Reading trap paths from leakage currents in an oxide

Three leakage currents are enough to find how fast an electron's wave function decays in a trap-filled oxide, how much room a suitably placed trap has, and how many traps the best leakage path uses. The inversion below is done in closed form, and the errors are then carried from the data to each result.

1. The data

A model SiO2 film is 15 nm thick and contains 10¹⁹ traps per cm³. A second film has the same trap density but is thinner. A third has the reference thickness but more traps. Oxide field and temperature are the same in all three. The values were made for this exercise, from a calculation in which the number of traps in a path is a continuous variable, and were rounded to two figures.

Reference film R: thickness 15 nm, trap density 10¹⁹ cm⁻³, J_R = 9.1 × 10⁻¹¹ A/cm²
Thin film T: thickness 10 nm, trap density 10¹⁹ cm⁻³, J_T = 7.1 × 10⁻⁷ A/cm²
Dense film H: thickness 15 nm, trap density 3 × 10¹⁹ cm⁻³, J_H = 9.5 × 10⁻⁹ A/cm²

Each ln J has an independent standard error σ_J = 0.05, rounding included. The logarithm of the density ratio N_H/N_R has an independent standard error σ_q = 0.05. The thicknesses and N_R are first taken as free of error.

Task: find the decay constant κ, the placement volume w, the current prefactor J₀ and the optimal number of traps n in film R, each with its standard error.

2. The model

An n-trap path divides the thickness d into n + 1 equal hops. The model rests on three premises.

• The current along the path follows the rate of one hop. With κ defined as the decay constant of the amplitude, this rate contains exp[−2κd/(n+1)].
• Each trap must lie in a suitable volume w. The chance of this is Nw ≪ 1, so n traps bring a factor (Nw)ⁿ.
• κ, w and J₀ are common to all three films.

Together they give

J_n = J₀ (Nw)ⁿ exp[−2κd/(n+1)].

Write L = ln[1/(Nw)] and m = n + 1, the number of hops. Then

ln(J_n/J₀) = L − mL − 2κd/m.

More traps shorten the hops but make the path rarer. The derivative with respect to m is −L + 2κd/m². It vanishes at

m = n + 1 = √(2κd/L).

The second derivative, −4κd/m³, is negative for every positive m, so this is the maximum. It lies in the permitted range n ≥ 1 if 2κd ≥ 4L. Taking J as the current of the best path gives

ln J = ln J₀ + L − 2√(2κdL).

At the optimum the tunnelling exponent 2κd/m equals mL, while the placement of the traps costs nL.

One more property helps in reading the data. At fixed d, a change d(ln N) changes L by −d(ln N). Differentiating the last formula gives

∂ln J/∂ln N = √(2κd/L) − 1 = n.

The slope of ln J against ln N is therefore the optimal number of traps.

3. Inversion in closed form

Step 1: thickness. At fixed N, ln J is linear in √d. Define

x = ln(J_T/J_R) = 8.962,
f = 1/[1 − √(d_T/d_R)] = 5.449,
S = 2√(2κd_R L).

Here L belongs to film R. Since x = S[1 − √(d_T/d_R)], it follows that

S = f x = 48.84.

The thickness pair thus fixes the product κL, but not κ and L separately.

Step 2: trap density. Define

q = ln(N_H/N_R) = 1.099,
y = ln(J_H/J_R) = 4.648.

The dense film has L − q in place of L, so

y = −q + S[1 − √(1 − q/L)].

With p = y + q and u = p/S this becomes √(1 − q/L) = 1 − u. Squaring and solving for L gives

L = q/[u(2 − u)].

The data give u = 0.1177 and L = 4.960.

Step 3: the parameters. The definitions of S, L and m now yield

κ = S²/(8 d_R L) = 4.01 nm⁻¹,
w = exp(−L)/N_R = 0.701 nm³,
n = S/(2L) − 1 = 3.92,
J₀ = J_R exp(S − L) = 1.04 × 10⁹ A/cm².

These are parameters of the model for the made-up data, not measured properties of SiO2.

4. Checking the premises

The chance Nw is 0.0070 in films R and T and 0.021 in film H. The optimal number of traps is 3.02 in film T and 4.58 in film H. All three films therefore satisfy n ≥ 1.

The maximum lies at fewer traps in the thin film T than in film R, and at more traps in the dense film H. The curves show the path current J_n against n, treated as continuous, with κ = 4.01 nm⁻¹, w = 0.701 nm³ and J₀ = 1.04 × 10⁹ A/cm² the same for all three films. The points are the given currents, placed at the optimal n of each film, and they sit on the maxima.

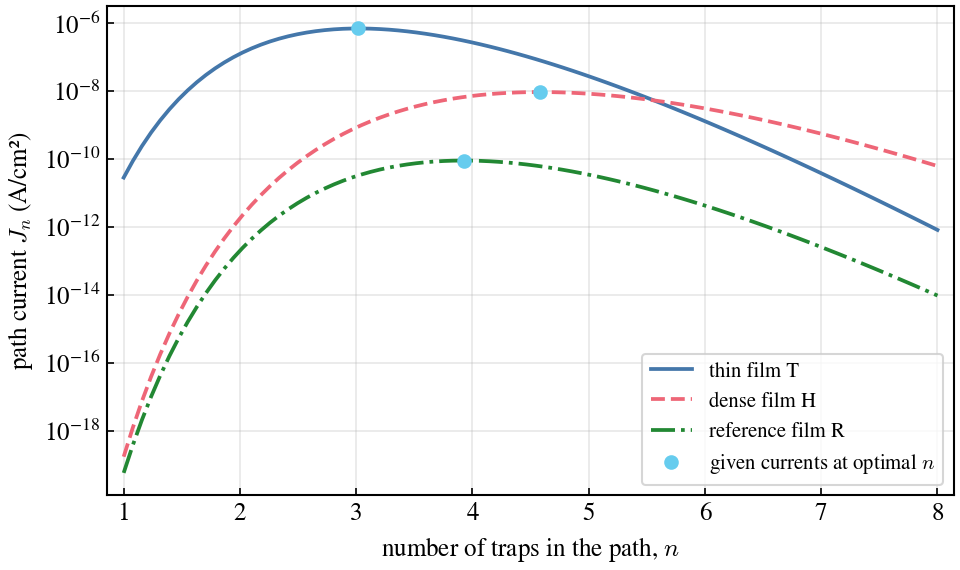

The ratio y/q = 4.23 is the mean slope of ln J against ln N between films R and H. It lies between the two values of n, as it must, because n rises with N. Reading y/q directly as the number of traps in film R would overestimate n.

The hop length in film R is d_R/m = 3.05 nm. This is shorter than the length N_R^(−1/3) = 4.64 nm. The best path thus uses traps placed more closely along the current than this measure of their spacing.

5. How errors carry through

Small changes in the data are followed to first order. From u = p/S and S = f x, at fixed q,

du/u = dy/p − dx/x.

Differentiating L = q/[u(2 − u)] gives

dL/L = g(dx/x − dy/p), with g = 2(1 − u)/(2 − u) = 0.937.

A change in q acts twice: directly in the numerator of L and through p = y + q. Its contribution is

dL/L = s dq, with s = 1/q − g/p = 0.747.

The formulas for w, κ, n and J₀ then give

d ln w = −Lg dx/x + Lg dy/p − Ls dq,
d ln κ = (2 − g) dx/x + g dy/p − s dq,
dn = m[(1 − g) dx/x + g dy/p − s dq],
d ln J₀ = d ln J_R + (f − Lg/x) dx + Lg dy/p − Ls dq.

The errors of x and y are not independent, because both contain J_R:

dx = d ln J_T − d ln J_R,
dy = d ln J_H − d ln J_R.

Let A be the coefficient of dx and B that of dy in any of the four lines. Let C be the coefficient of the separate term d ln J_R, which is 1 for ln J₀ and 0 for the others. Collecting the three independent current errors gives

σ² (from currents) = σ_J² [A² + B² + (A + B − C)²].

If x and y were treated as independent, the shared error of J_R would be counted wrongly. For κ, A and B are both positive, so the two effects of J_R add. For w they have opposite signs and partly cancel.

The density ratio adds the square of its own coefficient times σ_q². The standard errors are:

ln w: 0.050 from the currents, 0.19 from the density ratio, 0.19 in total
ln κ: 0.017 from the currents, 0.037 from the density ratio, 0.041 in total
n: 0.058 from the currents, 0.18 from the density ratio, 0.19 in total
ln J₀: 0.34 from the currents, 0.19 from the density ratio, 0.39 in total

For w, κ and n the density ratio is the larger source of error. For J₀ the currents are, because f multiplies the error of x. Choosing a thinner film T reduces f.

The first-order treatment can be tested on the larger source. Raising q by σ_q and repeating the full inversion changes L by 0.184; the linear formula gives 0.185.

Two common scale errors can be followed without linearising. If both thicknesses are wrong by the same factor, f and L do not change, and the inferred κ varies as 1/d_R. If both trap densities are wrong by the same factor, q and L do not change, and the inferred w varies as 1/N_R. The number n is unaffected in both cases.

6. Whole numbers of traps

An actual path has a whole number of traps. The gain from adding the nth trap is

ln(J_n/J_(n−1)) = 2κd/[n(n+1)] − L.

It is positive as long as n(n+1) < 2κd/L. For film R, 2κd/L = 24.2, which lies between 4·5 and 5·6. The best whole number is therefore 4. It stays 4 when m is moved by one standard error either way.

A path with M hops, M being a whole number, lies below the continuous maximum by

Δ ln J = L(M − m)²/M.

This follows by inserting 2κd = m²L into ML + 2κd/M − 2mL. For film R, with M = 5, the difference is 0.0059. For film H, 2κd/L = 31.1 lies between 5·6 and 6·7, so M = 6, and the difference is 0.11. The latter exceeds σ_J. Currents calculated from the best whole-number path would therefore need an inversion with whole n; the closed form above belongs to data with continuous n.

7. Answer

κ = 4.01 ± 0.17 nm⁻¹
w = 0.701 ± 0.13 nm³
n = 3.92 ± 0.19 in the continuous model, with 4 as the best whole number
J₀ = 1.04 × 10⁹ A/cm², with one standard error in ln J₀ corresponding to a factor of 1.48

The four errors are correlated, since they come from the same three currents and the same density ratio. To find the error of a current predicted for another given d and N, insert the differentials of ln J₀, ln κ and ln w into the differential of ln J = ln J₀ + L − 2√(2κdL), with dL = −d ln w, and collect the coefficients of the original data before squaring.